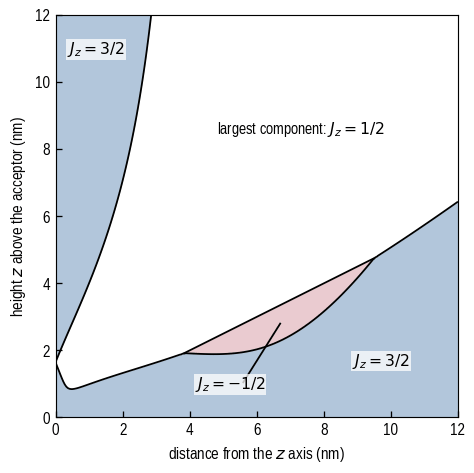

A hole bound to a zero-range acceptor (spherical four-band model, germanium-like masses, binding energy 0.1 eV) mixes an s-wave $f_0(r)>0$ with a d-wave $f_2(r)<0$. For total angular momentum projection 3/2 along $z$, each unit taken from the spin projection $J_z$ goes into orbital motion. At angle $\theta$ from $z$, the magnitudes are

$$\begin{aligned}
J_z=\tfrac32:&\quad \left|f_0+\tfrac12f_2(3\cos^2\theta-1)\right|\\
J_z=\tfrac12:&\quad \sqrt3\,|f_2\sin\theta\cos\theta|\\
J_z=-\tfrac12:&\quad \tfrac{\sqrt3}{2}\,|f_2|\sin^2\theta
\end{aligned}$$

**Claim.** The border between $1/2$ and $-1/2$ is straight and points at the acceptor.

**Proof.** Equating the last two magnitudes cancels $f_2$ and leaves $\tan\theta=2$, whatever the radial functions. $\square$

**Test.** Lay a ruler along the upper edge of the pink region and extend it down to the left. It should meet the corner of the plot, with a slope you can check against $1/\tan\theta$.

The edge's ends measure the radial functions. On this line $\cos^2\theta=1/5$, so $J_z=3/2$ loses only if

$$f_0+0.2|f_2|<0.69|f_2|,$$

that is, if the d-wave is about twice the s-wave or more. This begins about 4 nm from the acceptor; the upper end of the edge shows where it stops.